\section*{The two-carrier Hall coefficient: limits and scaling}

\subsection*{Premises and conventions}

A uniform, isotropic layer of thickness $d$ and width $W$ carries a steady current $I$ along $x$ in a magnetic field $B$ along $z$. The axes are right-handed and the units are SI. The carriers are holes of density $p$ and charge $+e$ and electrons of density $n$ and charge $-e$, with $e>0$. Each species moves classically, with one effective mass $m$ and one energy-independent relaxation time $\tau$, and has the positive mobility $e\tau/m$, written $\mu_h$ or $\mu_e$. The two species exchange no momentum. Densities and mobilities depend neither on position nor on the electric and magnetic fields, and no net current flows along $y$. These premises are the range of validity of all the statements below.

With the current density $J_x=I/(Wd)$ and the transverse electric field $E_y$, the Hall coefficient and the Hall voltage are defined by
\begin{equation}\label{eq:def}
R_H=\frac{E_y}{J_xB},\qquad V_H=E_yW=\frac{R_HIB}{d}.
\end{equation}

\subsection*{Statements}

\paragraph{1. The coefficient.}
The Hall coefficient of the layer is
\begin{equation}\label{eq:RH}
R_H(B)=\frac{p\mu_h^2-n\mu_e^2+(p-n)\mu_h^2\mu_e^2B^2}
{e\left[(p\mu_h+n\mu_e)^2+(p-n)^2\mu_h^2\mu_e^2B^2\right]}.
\end{equation}
It equals $1/(ep)$ for holes alone and $-1/(en)$ for electrons alone. It is even in $B$, and $B\ge0$ is taken from here on.

\paragraph{2. Dimensionless form.}
The reduced coefficient $r=epR_H$ depends on three pure numbers, the density ratio $\nu=n/p$, the mobility ratio $b=\mu_e/\mu_h$ and the reduced field $\beta=\mu_hB$:
\begin{equation}\label{eq:r}
r(\nu,b,\beta)=\frac{1-\nu b^2+(1-\nu)b^2\beta^2}{(1+\nu b)^2+(1-\nu)^2b^2\beta^2}.
\end{equation}
Multiplying both densities by $\lambda$ therefore divides $R_H$ by $\lambda$ and moves no feature along the field axis. Multiplying both mobilities by $\lambda$ divides the field of every feature by $\lambda$ and leaves its height unchanged. Exchange of the two species gives
\begin{equation}\label{eq:sym}
r(\nu,b,\beta)=-\frac1\nu\,r\!\left(\frac1\nu,\frac1b,b\beta\right).
\end{equation}

\paragraph{3. The crossover in field.}
For $p\ne n$ the coefficient moves monotonically from its zero-field value $R_0$ to its high-field value $R_\infty$,
\begin{equation}\label{eq:ends}
R_0=\frac{p\mu_h^2-n\mu_e^2}{e(p\mu_h+n\mu_e)^2},\qquad R_\infty=\frac1{e(p-n)},
\end{equation}
along the curve
\begin{equation}\label{eq:lor}
\frac{R_H}{R_\infty}=1-\frac{\kappa}{1+u^2},\qquad u=\frac{B}{B_c}.
\end{equation}
The crossover field $B_c$ and the relative height $\kappa$ of the step are
\begin{equation}\label{eq:Bc}
B_c=\frac{1+\nu b}{|1-\nu|\,\mu_e},\qquad
\kappa=1-\frac{R_0}{R_\infty}=\frac{\nu(1+b)^2}{(1+\nu b)^2}.
\end{equation}
Half of the step is completed at $B_c$. Plotted against $u$, the quantity $(R_H-R_0)/(R_\infty-R_0)$ is the same curve $u^2/(1+u^2)$ for all positive mobilities and unequal positive densities.

\paragraph{4. Small and large fields.}
The forms suited to $u\ll1$ and to $u\gg1$ are
\begin{equation}\label{eq:low}
R_H=R_0+\kappa R_\infty u^2-\kappa R_\infty\frac{u^4}{1+u^2},
\end{equation}
\begin{equation}\label{eq:high}
R_H=R_\infty\left[1-\frac{B_*^2}{B^2}+\frac{B_*^2}{B^2}\,\frac1{1+u^2}\right].
\end{equation}
In each, the second term is the leading correction and the third is the whole remainder. The approach to $R_\infty$ has its own scale,
\begin{equation}\label{eq:Bstar}
B_*=\sqrt\kappa\,B_c=\frac{\sqrt{pn}}{|p-n|}\left(\frac1{\mu_h}+\frac1{\mu_e}\right).
\end{equation}
For a relative tolerance $\epsilon$, the coefficient agrees with $R_0$ for $B\le B_-$ and with $R_\infty$ for $B\ge B_+$, where
\begin{equation}\label{eq:tol}
B_-^2=\frac{\epsilon|1-\kappa|}{\kappa-\epsilon|1-\kappa|}\,B_c^2,\qquad
B_+^2=\frac{B_*^2}{\epsilon}-B_c^2.
\end{equation}
The first formula presumes $0<\epsilon|1-\kappa|<\kappa$ and the second $0<\epsilon<\kappa$. If $\mu_hB_*<\sqrt\epsilon$, then $\mu_hB_+<1$: the high-field value is reached within the tolerance before $\mu_hB$ reaches unity.

\paragraph{5. Reversal of sign.}
The coefficient changes sign at a positive field if and only if $\kappa>1$, which means that $\nu$ lies strictly between $b^{-2}$ and $1$. The zero is at
\begin{equation}\label{eq:B0}
B_0=\sqrt{\kappa-1}\,B_c=\frac1{\mu_h}\sqrt{\frac{\nu-b^{-2}}{1-\nu}},
\end{equation}
so that $B_*^2=B_c^2+B_0^2$. The zero rises from $B=0$ as a square root at one end of this interval of $\nu$ and goes to infinity at the other. At fixed current the Hall voltage then has one extremum at positive field, at $B_m=u_mB_c$ with
\begin{equation}\label{eq:um}
u_m^2=\tfrac12\left[\sqrt{\kappa(\kappa+8)}-\kappa-2\right].
\end{equation}
Near threshold $u_m^2=(\kappa-1)/3+O((\kappa-1)^2)$, so that $B_m/B_0\to1/\sqrt3$. For large $\kappa$, $u_m^2=1-4/\kappa+O(\kappa^{-2})$, so that $B_m/B_c\to1$.

\paragraph{6. Small, nearly equal and large density ratio.}
At fixed $b$ and $\beta$, and with $\delta=1-\nu$,
\begin{equation}\label{eq:smallnu}
r=1-\nu\,\frac{b\,(b+2-b\beta^2)}{1+b^2\beta^2}+O(\nu^2),
\end{equation}
\begin{equation}\label{eq:comp}
r=\frac{1-b}{1+b}+\delta\,\frac{b\,(2-b+b\beta^2)}{(1+b)^2}+O(\delta^2),
\end{equation}
\begin{equation}\label{eq:largenu}
r=-\frac1\nu\left[1-\frac{1+2b-b^2\beta^2}{\nu b^2(1+\beta^2)}+O(\nu^{-2})\right].
\end{equation}
At $\nu=1$ the coefficient is independent of the field. The limits $\delta\to0$ and $B\to\infty$ do not commute: taking the first at fixed field gives $(1-b)/(1+b)$, while taking the second at fixed $\delta$ gives $1/\delta$. The crossover field diverges as $1/|\delta|$ at equal densities, and in the two outer limits it is set by the mobility of the minority species:
\begin{equation}\label{eq:Bclim}
\mu_eB_c=1+(1+b)\nu+O(\nu^2),\qquad
\mu_hB_c=1+\frac{1+b^{-1}}{\nu}+O(\nu^{-2}).
\end{equation}

For $b\gg1$ there are three well-separated crossovers in $\nu$. At $\nu=b^{-2}$ the two terms in the numerator of $R_0$ cancel. At $\nu=b^{-1}$ the zero-field conductivities $ep\mu_h$ and $en\mu_e$ are equal. At $\nu=1$ the value $R_\infty$ changes sign through a pole. The first two divide the zero-field value $r_0=epR_0$ into three regimes:
\begin{equation}\label{eq:regimes}
r_0=\begin{cases}
1-\nu b(b+2)+\dots, & \nu\ll b^{-2},\\[3pt]
-\nu b^2\left[1-\dfrac1{\nu b^2}-2\nu b+\dots\right], & b^{-2}\ll\nu\ll b^{-1},\\[8pt]
-\dfrac1\nu\left[1-\dfrac1{\nu b^2}-\dfrac2{\nu b}+\dots\right], & \nu\gg b^{-1}.
\end{cases}
\end{equation}
In the middle regime the holes carry most of the current while the electrons fix the sign of $R_0$. For any $b\ne1$ the ratio of the two end values has the minimum
\begin{equation}\label{eq:min}
\min_\nu\frac{R_0}{R_\infty}=-\frac{(b-1)^2}{4b},\qquad\text{at }\nu=\frac1b.
\end{equation}

\paragraph{7. Small and large mobility ratio.}
At fixed $\nu$ and $\beta$, define $A=(1-\nu)\beta^2-\nu$ and $Q=\nu^2+(1-\nu)^2\beta^2$. Then
\begin{equation}\label{eq:smallb}
r=1-2\nu b+\left[3\nu^2-\nu+\nu(1-\nu)\beta^2\right]b^2+O(b^3),
\end{equation}
\begin{equation}\label{eq:largeb}
r=\frac AQ\left[1-\frac{2\nu}{Qb}\right]+O(b^{-2}).
\end{equation}
Slow electrons thus change $r$ at first order in $b$ by a field-independent amount, and the field enters at second order. Very fast electrons leave a limit that does not contain $\mu_e$; for $\nu<1$ its zero lies at $\mu_hB_0=\sqrt{\nu/(1-\nu)}$. The crossovers between the two regimes are at $b=|A|^{-1/2}$ for the numerator of \eqref{eq:r} and at $b=Q^{-1/2}$ for its denominator. At zero field these are $\nu^{-1/2}$ and $\nu^{-1}$.

\paragraph{8. Temperature.}
Add the following premises. The net acceptor density $N=p-n>0$ and both mobilities are independent of the temperature $T$, and $b>1$. The carriers are nondegenerate and in equilibrium in parabolic bands with a constant gap $E_g>0$. The law of mass action then reads
\begin{equation}\label{eq:ni}
pn=n_i^2,\qquad
n_i(T)=n_i(T_1)\left(\frac T{T_1}\right)^{3/2}
\exp\left[\frac{E_g}{2k_B}\left(\frac1{T_1}-\frac1T\right)\right],
\end{equation}
where $n_i$ is the intrinsic density, $T_1$ a reference temperature and $k_B$ Boltzmann's constant. With $s=n_i/N$, the density ratio rises monotonically with $T$ from $0$ towards $1$, and
\begin{equation}\label{eq:nus}
\nu=s^2\left[1-2s^2+O(s^4)\right],\qquad
\delta=\frac1s\left[1-\frac1{2s}+O(s^{-2})\right]
\end{equation}
for small and large $s$ respectively. The value $R_\infty=1/(eN)$ stays fixed, and $B_*=s(\mu_h^{-1}+\mu_e^{-1})$ follows $n_i(T)$. The value $R_0$ passes through zero at a temperature $T_z$ and is most negative at a higher temperature $T_m$, where
\begin{equation}\label{eq:Tz}
s(T_z)=\frac b{b^2-1},\qquad s(T_m)=\frac{\sqrt b}{b-1}.
\end{equation}
At $T_z$ the crossover field is $B_c=1/(\mu_e-\mu_h)$. At $T_m$ it is twice as large, and $B_0=(\mu_h\mu_e)^{-1/2}$.

\subsection*{Numbers for a model layer}

The model is a p-type narrow-gap infrared detector layer at $T_1=150$~K. All its parameters are assumed, and the results of this section are the model's. The assumed densities are $N=5 \times 10^{15}\ \mathrm{cm^{-3}}$ and $n_i(T_1)=2 \times 10^{14}\ \mathrm{cm^{-3}}$. The assumed mobilities are $\mu_h=0.04\ \mathrm{m^2/(V\,s)}$ and $\mu_e=4\ \mathrm{m^2/(V\,s)}$. The assumed gap is $E_g=0.18$~eV and the assumed thickness is $d=10\ \mu\mathrm m$. The current is $I=0.1$~mA.

The conditions $p-n=N$ and $pn=n_i^2$ give
\begin{equation}\label{eq:pn}
p=\frac N2+\sqrt{\frac{N^2}4+n_i^2},\qquad n=\frac{n_i^2}p,
\end{equation}
that is, $p=5.008 \times 10^{15}\ \mathrm{cm^{-3}}$ and $n=7.99 \times 10^{12}\ \mathrm{cm^{-3}}$. The ratios are $\nu=0.00159$ and $b=100$. Since $\nu b^2=15.9$ and $\nu b=0.159$, the layer lies between the first two crossovers in $\nu$. The middle line of \eqref{eq:regimes} gives $r_0=-15.9$ at leading order and $-9.86$ with its two corrections, against $-11.1$ from \eqref{eq:r}.

The end values are $R_0=-1.39 \times 10^{4}\ \mathrm{cm^3/C}$ and $R_\infty=1250\ \mathrm{cm^3/C}$, so that $\kappa=12.1$. The electrons carry 13.8\,\% of the zero-field current and make $R_0$ negative. Read with the one-carrier formula $R_H=-1/(en)$, this $R_0$ would indicate an n-type layer with $4.50 \times 10^{14}\ \mathrm{cm^{-3}}$ electrons, which is 56.4 times the model's electron density.

The characteristic fields are $B_c=0.290$~T, $B_0=0.967$~T and $B_*=1.01$~T. The Hall voltage has its minimum of $-18.6$~mV at $B_m=0.251$~T. The table compares \eqref{eq:RH} with the first two terms of \eqref{eq:low} in the rows with $u<1$, and with the first two terms of \eqref{eq:high} in the rows with $u>1$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$B$ (T) & $u$ & $R_H$ ($\mathrm{cm^3/C}$) & two terms ($\mathrm{cm^3/C}$) & $V_H$ (mV)\\
\hline
$0.03$ & $0.103$ & $-1.37 \times 10^{4}$ & $-1.37 \times 10^{4}$ & $-4.11$\\
$0.1$ & $0.344$ & $-1.23 \times 10^{4}$ & $-1.21 \times 10^{4}$ & $-12.3$\\
$0.2$ & $0.689$ & $-9000$ & $-6690$ & $-18.0$\\
$0.5$ & $1.72$ & $-2560$ & $-3850$ & $-12.8$\\
$2$ & $6.89$ & $937$ & $930$ & $18.7$\\
$8$ & $27.6$ & $1230$ & $1230$ & $98.3$\\
\hline
\end{tabular}
\end{center}

For a tolerance $\epsilon=0.01$, equation \eqref{eq:tol} gives $B_-=0.0279$~T and $B_+=10.1$~T. Obtaining $1/(eN)$ to this tolerance from a single reading therefore takes 34.8 times the crossover field. At that field $\mu_eB_+=40.4$, while $\mu_hB_+=0.404$ is still below unity.

Solving \eqref{eq:Tz} with \eqref{eq:ni} gives $T_z=129$~K and $T_m=168$~K. Below $T_z$ the coefficient of the model is positive at every field. At $T_z$ the crossover field is $0.253$~T. At $T_m$ it is $0.505$~T, the zero has moved to $2.50$~T, and $R_0/R_\infty=-24.5$.

Compared at $T_z$, $T_1=150$~K and $T_m$, with $N$ and both mobilities held fixed, the curves $R_H(B)$ in the figure start from very different values $R_0$ but approach the same $R_\infty=1250\ \mathrm{cm^3/C}$. At $T_z$ the coefficient rises from zero, while at $T_1$ it starts negative, completes half of its step at $B_c=0.290$~T and changes sign at $B_0=0.967$~T. At $T_m$ the step is largest, and both its midpoint and its zero lie at higher fields.

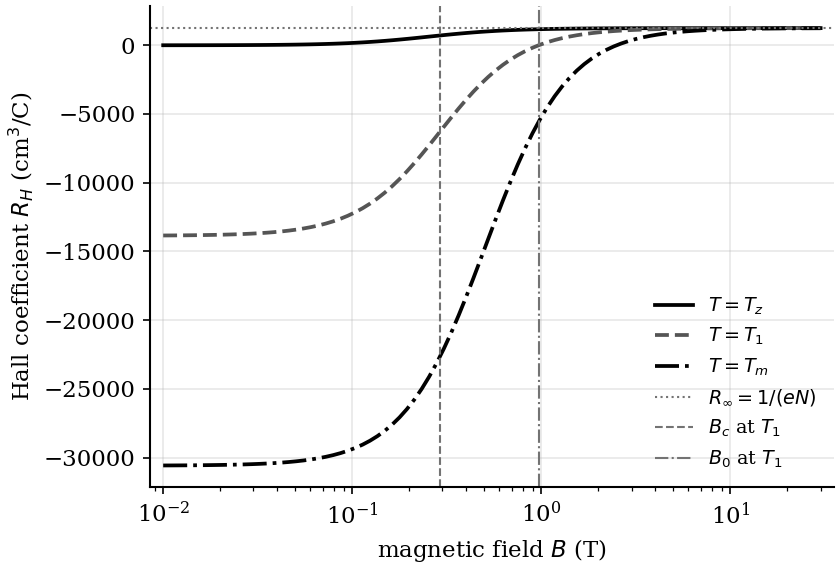

\subsection*{Proofs}

\paragraph{Statement 1.}
In the steady state the friction $m\mathbf v/\tau$ balances the Lorentz force, so the drift velocity obeys $\mathbf v=\pm\mu(\mathbf E+\mathbf v\times\mathbf B)$, with the upper sign for holes. Write vectors in the plane as complex numbers, $v=v_x+iv_y$, and likewise $E$ and $J$. The product $\mathbf v\times\mathbf B$ becomes $-iBv$, whence
\begin{equation}
v_h=\frac{\mu_hE}{1+i\mu_hB},\qquad v_e=-\frac{\mu_eE}{1-i\mu_eB}.
\end{equation}
Put $S=p\mu_h+n\mu_e$ and $D=(p-n)\mu_h\mu_e$. Bringing $J=e(pv_h-nv_e)$ to a common denominator and inverting gives
\begin{equation}
\frac EJ=\frac{1+\mu_h\mu_eB^2+i(\mu_h-\mu_e)B}{e\,(S-iDB)}.
\end{equation}
Because $J_y=0$, the current density $J$ is real and $R_HB$ is the imaginary part of $E/J$. Multiplying numerator and denominator by $S+iDB$ yields
\begin{equation}
R_H=\frac{(\mu_h-\mu_e)S+D+D\mu_h\mu_eB^2}{e\,(S^2+D^2B^2)}.
\end{equation}
The terms in $\mu_h\mu_e$ cancel in $(\mu_h-\mu_e)S+D$, leaving $p\mu_h^2-n\mu_e^2$. This is \eqref{eq:RH}.

\paragraph{Statement 2.}
A mobility has the unit $\mathrm{m^2/(V\,s)}=\mathrm T^{-1}$, and $R_H$ has the unit $\mathrm{m^3/C}$. The seven quantities $R_H$, $e$, $p$, $n$, $\mu_h$, $\mu_e$ and $B$ thus involve three independent units: metre, coulomb and tesla. By Buckingham's theorem they form four independent pure numbers, for which $r$, $\nu$, $b$ and $\beta$ may be chosen. Dividing the numerator of \eqref{eq:RH} by $p\mu_h^2$ and the bracket in its denominator by $p^2\mu_h^2$ gives \eqref{eq:r}. Exchanging $(p,\mu_h)$ with $(n,\mu_e)$ reverses the sign of \eqref{eq:RH}. The exchange turns $(\nu,b,\beta)$ into $(1/\nu,1/b,b\beta)$ and the prefactor $ep$ into $en=\nu ep$, which proves \eqref{eq:sym}.

\paragraph{Statement 3.}
Divide numerator and denominator of \eqref{eq:RH} by $eS^2$ and set $B_c=S/|D|$, which is the field in \eqref{eq:Bc}. The result is
\begin{equation}
R_H=\frac{R_0+R_\infty u^2}{1+u^2}=R_\infty-\frac{R_\infty-R_0}{1+u^2},
\end{equation}
which is monotonic in $u$ and equals the mean of the end values at $u=1$. From \eqref{eq:ends},
\begin{equation}\label{eq:ratio}
\frac{R_0}{R_\infty}=\frac{(1-\nu)(1-\nu b^2)}{(1+\nu b)^2}.
\end{equation}
The identity $(1+\nu b)^2-(1-\nu)(1-\nu b^2)=\nu(1+b)^2$ then gives $\kappa$.

\paragraph{Statement 4.}
Insert into \eqref{eq:lor} the two identities
\begin{equation}
\frac1{1+u^2}=1-u^2+\frac{u^4}{1+u^2}=\frac1{u^2}-\frac1{u^2(1+u^2)}.
\end{equation}
With $\kappa/u^2=B_*^2/B^2$ they give \eqref{eq:low} and \eqref{eq:high}. In the product $\sqrt\kappa\,B_c$ the factor $1+\nu b$ cancels, which leaves \eqref{eq:Bstar}. The relative distances from the two end values are
\begin{equation}
\left|\frac{R_H}{R_0}-1\right|=\frac{\kappa}{|1-\kappa|}\,\frac{u^2}{1+u^2},\qquad
\left|\frac{R_H}{R_\infty}-1\right|=\frac{B_*^2}{B_c^2+B^2}.
\end{equation}
The first rises with the field and the second falls. Setting each equal to $\epsilon$ gives \eqref{eq:tol}. The last claim follows from $B_+<B_*/\sqrt\epsilon$.

\paragraph{Statement 5.}
By \eqref{eq:lor} the coefficient vanishes where $u^2=\kappa-1$, which has a positive solution for $\kappa>1$ and none otherwise. By \eqref{eq:ratio} this condition is $(1-\nu)(\nu b^2-1)>0$. Setting the numerator of \eqref{eq:r} to zero gives the second form in \eqref{eq:B0}. The Hall voltage is proportional to $u-\kappa u/(1+u^2)$, whose derivative vanishes where
\begin{equation}\label{eq:quartic}
u^4+(\kappa+2)u^2+1-\kappa=0.
\end{equation}
For $\kappa>1$ the two roots in $u^2$ have a negative product, so one of them is positive; it is \eqref{eq:um}. To first order in $\kappa-1$, equation \eqref{eq:quartic} reads $3u^2=\kappa-1$. For large $\kappa$, the expansion $\sqrt{\kappa(\kappa+8)}=\kappa+4-8/\kappa+O(\kappa^{-2})$ gives the other limit.

\paragraph{Statement 6.}
Ordered in powers of $\nu$, equation \eqref{eq:r} is
\begin{equation}
r=\frac{1+b^2\beta^2-\nu b^2(1+\beta^2)}
{1+b^2\beta^2+2\nu b(1-b\beta^2)+\nu^2b^2(1+\beta^2)}.
\end{equation}
The first-order term of the quotient is the difference of the linear terms above and below, divided by $1+b^2\beta^2$. This gives \eqref{eq:smallnu}, and \eqref{eq:sym} turns it into \eqref{eq:largenu}. In terms of $\delta$,
\begin{equation}
r=\frac{1-b^2+\delta b^2(1+\beta^2)}{(1+b-\delta b)^2+\delta^2b^2\beta^2}.
\end{equation}
At first order the numerator contributes $\delta b^2(1+\beta^2)/(1+b)^2$ and the denominator contributes $2\delta b(1-b)/(1+b)^2$. Their sum is the correction in \eqref{eq:comp}. Expanding $B_c$ from \eqref{eq:Bc} in $\nu$ and in $1/\nu$ gives \eqref{eq:Bclim}.

The first line of \eqref{eq:regimes} is \eqref{eq:smallnu} at $\beta=0$. The other two follow from the factorisations
\begin{equation}
r_0=-\nu b^2\,\frac{1-(\nu b^2)^{-1}}{(1+\nu b)^2}
=-\frac1\nu\,\frac{1-(\nu b^2)^{-1}}{\left[1+(\nu b)^{-1}\right]^2},
\end{equation}
expanded to first order in the quantities that are small in each regime. Finally,
\begin{equation}
\frac{(1+b)^2}{4b}-\kappa=\frac{(1+b)^2}{4b}\left(\frac{1-\nu b}{1+\nu b}\right)^2\ge0.
\end{equation}
Hence $\kappa$ is largest at $\nu b=1$, and $R_0/R_\infty=1-\kappa$ takes there the value \eqref{eq:min}.

\paragraph{Statement 7.}
Ordered in powers of $b$, equation \eqref{eq:r} is
\begin{equation}
r=\frac{1+Ab^2}{1+2\nu b+Qb^2}=\frac{A+b^{-2}}{Q+2\nu b^{-1}+b^{-2}}.
\end{equation}
The first form expands to $1-2\nu b+(A-Q+4\nu^2)b^2+O(b^3)$, which is \eqref{eq:smallb}. The second, expanded in $1/b$, is \eqref{eq:largeb}. In the first form the two terms of the numerator have equal magnitude at $b=|A|^{-1/2}$, and the outer terms of the denominator are equal at $b=Q^{-1/2}$. Since $Q\ge\nu^2$, the middle term obeys $2\nu b\le2\sqrt Q\,b\le1+Qb^2$. It never exceeds the sum of the outer terms and so opens no further regime.

\paragraph{Statement 8.}
From $n_i=p\sqrt\nu$ and $N=p(1-\nu)$,
\begin{equation}\label{eq:s}
s=\frac{\sqrt\nu}{1-\nu}.
\end{equation}
The right side rises from zero to infinity on $0<\nu<1$, and by \eqref{eq:ni} the left side does so with $T$. Hence $\nu$ rises monotonically with $T$. One iteration of $\nu=s^2(1-\nu)^2$ from $\nu=s^2$, and one of $\delta=\sqrt{1-\delta}/s$ from $\delta=1/s$, give \eqref{eq:nus}. Equation \eqref{eq:Bstar} with $\sqrt{pn}/(p-n)=s$ gives $B_*$. Since $R_\infty$ is fixed and positive, $R_0$ vanishes at $\nu=b^{-2}$ by \eqref{eq:ratio} and is most negative at $\nu=b^{-1}$ by \eqref{eq:min}. Inserting these two ratios into \eqref{eq:s} gives \eqref{eq:Tz}. Inserting them into \eqref{eq:Bc} gives $B_c=1/(\mu_e-\mu_h)$ and $B_c=2/(\mu_e-\mu_h)$. At $\nu=b^{-1}$, equation \eqref{eq:B0} reduces to $\mu_hB_0=b^{-1/2}$, that is, $B_0=(\mu_h\mu_e)^{-1/2}$.